\section*{Thickness mode of a piezoelectric plate: the permittivity in $C_0$}

The impedance of a piezoelectric plate is derived twice below. \textbf{The first attempt is wrong}: it builds the plate capacitance $C_0$ from the stress-free permittivity. The mended derivation uses the clamped permittivity and gives the coupling in terms of the resonance spacing.

\subsection*{1. Premises and conventions}

The plate fills $0<z<d$ and has an electrode of area $A$ on each face.
\begin{itemize}
\item The material is homogeneous, linear, lossless and free of space charge. It has density $\rho$, is poled along $z$ and is isotropic in the plane.
\item The electrodes are massless perfect conductors. The faces carry no stress.
\item In the thickness mode the lateral strains vanish. The displacement $u$, the field $E$ and the electric displacement $D$ point along $z$ and do not vary across the plate. The field is quasistatic, without fringing.
\item The time dependence is $e^{j\omega t}$. $V$ is the potential at $z=0$ minus that at $z=d$; $Q$ is the charge on the electrode at $z=0$, and $I$ the current into it.
\end{itemize}
Gauss's law makes $D$ uniform, so
\begin{equation}\label{eq:port}
V=\int_0^d E\,dz,\qquad Q=AD,\qquad I=j\omega AD,\qquad Z=\frac{V}{I}=jX .
\end{equation}

\paragraph{Constitutive law.} Stresses $T_i$ and strains $S_i$ are in Voigt notation, with axis 3 along $z$ and tension positive. For $S_1=S_2$ and no shear,
\begin{align}
T_1&=(c_{11}+c_{12})S_1+c_{13}S_3-e_{31}E,\label{eq:T1}\\
T_3&=2c_{13}S_1+c_{33}S_3-e_{33}E,\label{eq:T3}\\
D&=2e_{31}S_1+e_{33}S_3+\varepsilon^S E.\label{eq:D}
\end{align}
The stiffnesses $c_{ik}$, taken at constant $E$, form a positive definite matrix. The piezoelectric constants are $e_{31}$ and $e_{33}\neq0$. The \emph{clamped} permittivity $\varepsilon^S>0$ is $D/E$ at zero strain.

\paragraph{Two more static permittivities.} Set $T_3=0$ and eliminate $S_3$:
\begin{equation}\label{eq:reduced}
T_1=\bar c\,S_1-\bar e\,E,\qquad
D=2\bar e\,S_1+\Bigl(\varepsilon^S+\frac{e_{33}^2}{c_{33}}\Bigr)E,
\end{equation}
where $\bar c=c_{11}+c_{12}-2c_{13}^2/c_{33}$ and $\bar e=e_{31}-e_{33}c_{13}/c_{33}$. At $E=0$ the elastic energy density of this state is $\bar c\,S_1^2$, hence $\bar c>0$. The \emph{laterally held} plate ($S_1=0$) and the \emph{stress-free} plate ($T_1=0$) then have
\begin{equation}\label{eq:eps}
\varepsilon^L=\varepsilon^S+\frac{e_{33}^2}{c_{33}},\qquad
\varepsilon^T=\varepsilon^L+\frac{2\bar e^{\,2}}{\bar c},\qquad
\varepsilon^S<\varepsilon^L\le\varepsilon^T .
\end{equation}
Their capacitances are $C^L=\varepsilon^LA/d$ and $C^T=\varepsilon^TA/d$.

\paragraph{Thickness mode.} Put $S_1=0$ and $S_3=u'=\partial u/\partial z$, and eliminate $E$ between \eqref{eq:T3} and \eqref{eq:D}:
\begin{equation}\label{eq:stiff}
T_3=c^Du'-hD,\qquad h=\frac{e_{33}}{\varepsilon^S},\qquad
c^D=c_{33}+\frac{e_{33}^2}{\varepsilon^S}.
\end{equation}
Define $v=\sqrt{c^D/\rho}$, $q=\omega/v$ and $p=qd/2=\omega d/(2v)$.

\paragraph{Model plate.} Take a model ceramic of the lead zirconate titanate kind. All its parameters are assumed, and every numerical result below is the model's:
\begin{itemize}
\item $c_{11}=140$, $c_{12}=80$, $c_{13}=75$ and $c_{33}=115$~GPa;
\item $e_{31}=-5$ and $e_{33}=15$~C/m$^2$;
\item $\varepsilon^S=650\,\varepsilon_0$ and $\rho=7500$~kg/m$^3$.
\end{itemize}
These give $\varepsilon^L=871\,\varepsilon_0$, $\varepsilon^T=1275\,\varepsilon_0$, $h=2.61$~V/nm, $c^D=154$~GPa and $v=4.53$~km/s. The area is $A=100$~mm$^2$. The thickness is chosen so that $v/(2d)=5$~MHz, which makes $d=0.453$~mm.

\subsection*{2. The wrong attempt}

\textbf{One line of this section is faulty. Every quantity with subscript $w$ inherits the fault.}

\paragraph{Step 1: motion.} With $D$ uniform, Newton's law $-\rho\omega^2u=\partial T_3/\partial z$ becomes $u''+q^2u=0$. Free faces require $c^Du'=hD$ at $z=0$ and $z=d$. For $\cos p\neq0$ the driven solution is
\begin{equation}\label{eq:u}
u(z)=\frac{hD}{c^Dq}\,\frac{\sin q(z-d/2)}{\cos p}.
\end{equation}
A term even about the midplane is not driven and leaves the thickness unchanged. The thickness changes by
\begin{equation}\label{eq:du}
\Delta u=u(d)-u(0)=\frac{hDd}{c^D}\,\frac{\tan p}{p}.
\end{equation}

\paragraph{Step 2: voltage.} The attempt argues: ``The voltage is that of a capacitor with charge $Q$, plus the piezoelectric voltage $-h\,\Delta u$. The faces are free of stress, so the capacitor has the stress-free permittivity.'' It writes
\begin{equation}\label{eq:faulty}
V_w=\frac{Q}{C^T}-h\,\Delta u .
\end{equation}

\paragraph{Step 3: impedance.} Insert \eqref{eq:du} and divide by $I=j\omega Q$:
\begin{equation}\label{eq:Zw}
Z_w=\frac{1}{j\omega C^T}\Bigl(1-k_w^2\,\frac{\tan p}{p}\Bigr),\qquad
k_w^2=\frac{h^2\varepsilon^T}{c^D}\qquad\text{(wrong)}.
\end{equation}

\paragraph{Step 4: resonances.} The first pole lies at $p=\pi/2$, that is at 5~MHz. The first zero solves $p\cot p=k_w^2$. For the model plate the \textbf{wrong answer} is a plate capacitance of 2.49~nF, a coupling $k_w^2=0.498$, a zero at 3.72~MHz and a spacing of 1.28~MHz between zero and pole.

\subsection*{3. The symptom}

Let $\omega\to0$. Then $\tan p/p\to1$, and \eqref{eq:Zw} describes a capacitor
\begin{equation}\label{eq:Cw}
C_w^{\mathrm{stat}}=\lim_{\omega\to0}\frac{1}{j\omega Z_w}=\frac{C^T}{1-k_w^2}.
\end{equation}
For $0<k_w^2<1$ this exceeds $C^T$.

The correct limit is known from statics. Without inertia $T_3$ is uniform, and it vanishes at the faces, so it vanishes throughout. With $S_1=0$ this is the laterally held plate, whose capacitance is $C^L$. By \eqref{eq:eps}, $C^L\le C^T$: holding the plate cannot raise its capacitance above the stress-free value.

The model plate has $C^L=1.70$~nF and $C^T=2.49$~nF. The attempt predicts $C_w^{\mathrm{stat}}=4.96$~nF, which is 1.99 times the upper bound. \emph{The held plate would store more charge per volt than the free one.}

A second symptom appears at strong coupling. Take a material with $\bar e=0$, so that $\varepsilon^T=\varepsilon^L$ and $k_w^2=e_{33}^2/(c_{33}\varepsilon^S)$. The premises allow $e_{33}^2>c_{33}\varepsilon^S$. Then $k_w^2>1$, the capacitance \eqref{eq:Cw} is negative, and a stable passive plate would have the negative stored energy $Q^2/(2C_w^{\mathrm{stat}})$.

\subsection*{4. The faulty line}

Step 1 follows from \eqref{eq:stiff} and Newton's law; Steps 3 and 4 are algebra. The fault is \eqref{eq:faulty}.

In a relation of the form $V=Q/C_0-h\,\Delta u$, the coefficient of $Q$ is
\begin{equation}\label{eq:meaning}
\frac{1}{C_0}=\Bigl(\frac{\partial V}{\partial Q}\Bigr)_{\Delta u}.
\end{equation}
So $C_0$ is the capacitance at fixed thickness, with the lateral strains already zero. It is a clamped capacitance. The free faces have been used once, to find $\Delta u$, and do not enter the constitutive law again. Nor is the vibrating plate free of stress inside: \eqref{eq:stiff} and \eqref{eq:u} give
\begin{equation}\label{eq:stress}
T_3(z)=hD\Bigl[\frac{\cos q(z-d/2)}{\cos p}-1\Bigr].
\end{equation}

By \eqref{eq:eps} the slip adds two terms to $\varepsilon^S$:
\begin{itemize}
\item $e_{33}^2/c_{33}$ is the response due to thickness strain. That strain is already in $-h\,\Delta u$, so it is counted twice. In the model this term is $221\,\varepsilon_0$.
\item $2\bar e^{\,2}/\bar c$ is the response due to lateral strain, which the thickness mode excludes. In the model it is the larger term, $404\,\varepsilon_0$.
\end{itemize}

\subsection*{5. The mended derivation}

Solve \eqref{eq:D} for the field at $S_1=0$, and integrate across the plate:
\begin{equation}\label{eq:V}
E=\frac{D}{\varepsilon^S}-hu',\qquad
V=\frac{Q}{C_0}-h\,\Delta u,\qquad
C_0=\frac{\varepsilon^SA}{d}.
\end{equation}
Insert \eqref{eq:du} and divide by $I$:
\begin{equation}\label{eq:Z}
\boxed{Z=\frac{1}{j\omega C_0}\Bigl(1-k_t^2\,\frac{\tan p}{p}\Bigr)},\qquad p=\frac{\omega d}{2v}.
\end{equation}
The squared thickness coupling factor is
\begin{equation}\label{eq:kt}
k_t^2=\frac{h^2\varepsilon^S}{c^D}=\frac{e_{33}^2}{c^D\varepsilon^S}
=\frac{e_{33}^2}{c_{33}\varepsilon^S+e_{33}^2}.
\end{equation}

\paragraph{Both symptoms are gone.} The last form shows $0<k_t^2<1$ for every material that meets the premises. The static capacitance is
\begin{equation}\label{eq:static}
\frac{C_0}{1-k_t^2}=\frac{A}{d}\Bigl(\varepsilon^S+\frac{e_{33}^2}{c_{33}}\Bigr)=C^L,
\end{equation}
as statics requires.

\paragraph{Parallel resonance.} With open electrodes $I=0$, so the plate resonates at a pole of $Z$. The first pole is at $p=\pi/2$:
\begin{equation}\label{eq:fp}
f_p=\frac{v}{2d},\qquad p=\frac{\pi}{2}\,\frac{f}{f_p},\qquad f=\frac{\omega}{2\pi}.
\end{equation}

\paragraph{Series resonance.} With shorted electrodes $V=0$, so the plate resonates at a zero of $Z$:
\begin{equation}\label{eq:zero}
p_s\cot p_s=k_t^2,\qquad p_s=\frac{\pi}{2}\,\frac{f_s}{f_p}.
\end{equation}
On $0<p<\pi/2$ the function $p\cot p$ falls from 1 to 0, because its derivative $(\sin p\cos p-p)/\sin^2p$ is negative. Hence there is one root $f_s$ below $f_p$, and the ratio $f_s/f_p$ falls as $k_t^2$ grows.

\paragraph{Coupling from the spacing.} Use $\cot p_s=\tan(\pi/2-p_s)$. For the fundamental pair of resonances, under the premises of Section 1,
\begin{equation}\label{eq:spacing}
\boxed{k_t^2=\frac{\pi}{2}\,\frac{f_s}{f_p}\,
\tan\Bigl(\frac{\pi}{2}\,\frac{f_p-f_s}{f_p}\Bigr)}.
\end{equation}
The ratio of the two frequencies fixes $k_t^2$; no permittivity, area or thickness is needed. With $\delta=(f_p-f_s)/f_p$, expansion gives
\begin{equation}\label{eq:small}
k_t^2=\frac{\pi^2}{4}\,\delta\,(1-\delta)+O(\delta^3).
\end{equation}
For the model plate, \eqref{eq:kt} gives $k_t^2=0.254$ and \eqref{eq:zero} gives $f_s=4.425$~MHz. Putting this $f_s$ and $f_p=5$~MHz into \eqref{eq:spacing} returns $k_t^2=0.254$.

\subsection*{6. Size of the error}

Define the planar coupling by $k_{\mathrm{pl}}^2=1-\varepsilon^L/\varepsilon^T$. Since $\varepsilon^S/\varepsilon^L=1-k_t^2$ by \eqref{eq:static}, the slip multiplies both the plate capacitance and the squared coupling by
\begin{equation}\label{eq:r}
r=\frac{\varepsilon^T}{\varepsilon^S}=\frac{C^T}{C_0}=\frac{k_w^2}{k_t^2}
=\frac{1}{(1-k_t^2)(1-k_{\mathrm{pl}}^2)}.
\end{equation}
The model has $k_{\mathrm{pl}}^2=0.317$ and $r=1.96$, so both are too large by 96\,\%.

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & Mended & Wrong & Wrong/mended\\
\hline
Plate capacitance (nF) & 1.27 & 2.49 & 1.96\\
Squared coupling & 0.254 & 0.498 & 1.96\\
$f_p$ (MHz) & 5 & 5 & 1\\
$f_s$ (MHz) & 4.43 & 3.72 & 0.840\\
$f_p-f_s$ (MHz) & 0.575 & 1.28 & 2.23\\
Static capacitance (nF) & 1.70 & 4.96 & 2.91\\
\hline
\end{tabular}
\end{center}

The series resonance comes out 16\,\% too low. To first order in $\delta$, \eqref{eq:small} would make the spacing too wide by the factor $r$; the full equation gives the larger factor 2.23.

\paragraph{Why the pole stays.} Subtract \eqref{eq:Z} from \eqref{eq:Zw}. The terms in $\tan p$ cancel, because $k_w^2/C^T=k_t^2/C_0$:
\begin{equation}\label{eq:diff}
Z_w-Z=\frac{1}{j\omega}\Bigl(\frac{1}{C^T}-\frac{1}{C_0}\Bigr).
\end{equation}
The slip thus puts a spurious negative capacitance in series with the plate. Its impedance is finite at $f_p$, so the pole does not move, and a check of $f_p$ cannot reveal the fault. Between the wrong zero and the true one the reactance has the wrong sign. At 4~MHz the plate is capacitive, $X=-11.9\,\Omega$, while the attempt makes it inductive, $X_w=3.50\,\Omega$.

The frequency $f$ is varied in the figure to trace both reactances of the model plate below their common pole at $f_p=5$ MHz. The wrong curve lies above the mended one by $(1/C_0-1/C^T)/\omega$, so it crosses zero at 3.72 MHz instead of 4.43 MHz. Between these two crossings $X_w$ is already positive while $X$ is still negative.

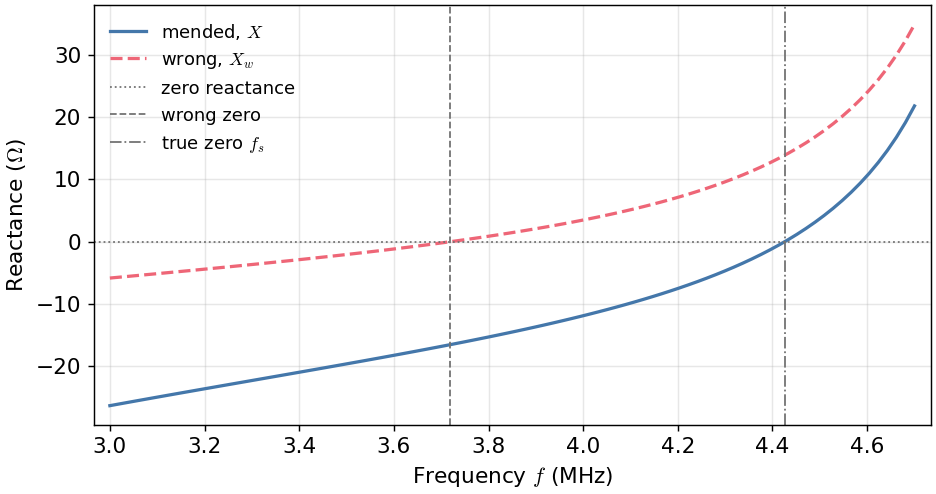

\paragraph{Dropping the lateral term is not enough.} With $C^L$ in place of $C^T$ in \eqref{eq:faulty}, the thickness strain is still counted twice. The squared coupling becomes $k_t^2/(1-k_t^2)=0.340$, too large by 34\,\%.

\paragraph{The same slip in the finished formula.} Suppose $k_t^2$ is taken correctly from \eqref{eq:spacing}, and $C^T$ replaces $C_0$ in the prefactor of \eqref{eq:Z}. Both resonances then stay in place, but $Z$ is divided by $r$ at every frequency. The static test still exposes the slip: it yields $C^T/(1-k_t^2)=3.34$~nF, above the bound $C^T$. The error also passes into the piezoelectric constant. From \eqref{eq:kt} and \eqref{eq:fp},
\begin{equation}\label{eq:e33}
|e_{33}|=\sqrt{k_t^2\,c^D\,\frac{C_0d}{A}},\qquad c^D=\rho\,(2df_p)^2 .
\end{equation}
With $C^T$ for $C_0$ this is too large by the factor $\sqrt r=1.40$: it gives 21.0~C/m$^2$ instead of the model's 15~C/m$^2$. A stress-free capacitance must first be converted with \eqref{eq:r}:
\begin{equation}\label{eq:convert}
C_0=(1-k_t^2)(1-k_{\mathrm{pl}}^2)\,C^T ,
\end{equation}
which for the model plate turns 2.49~nF into 1.27~nF.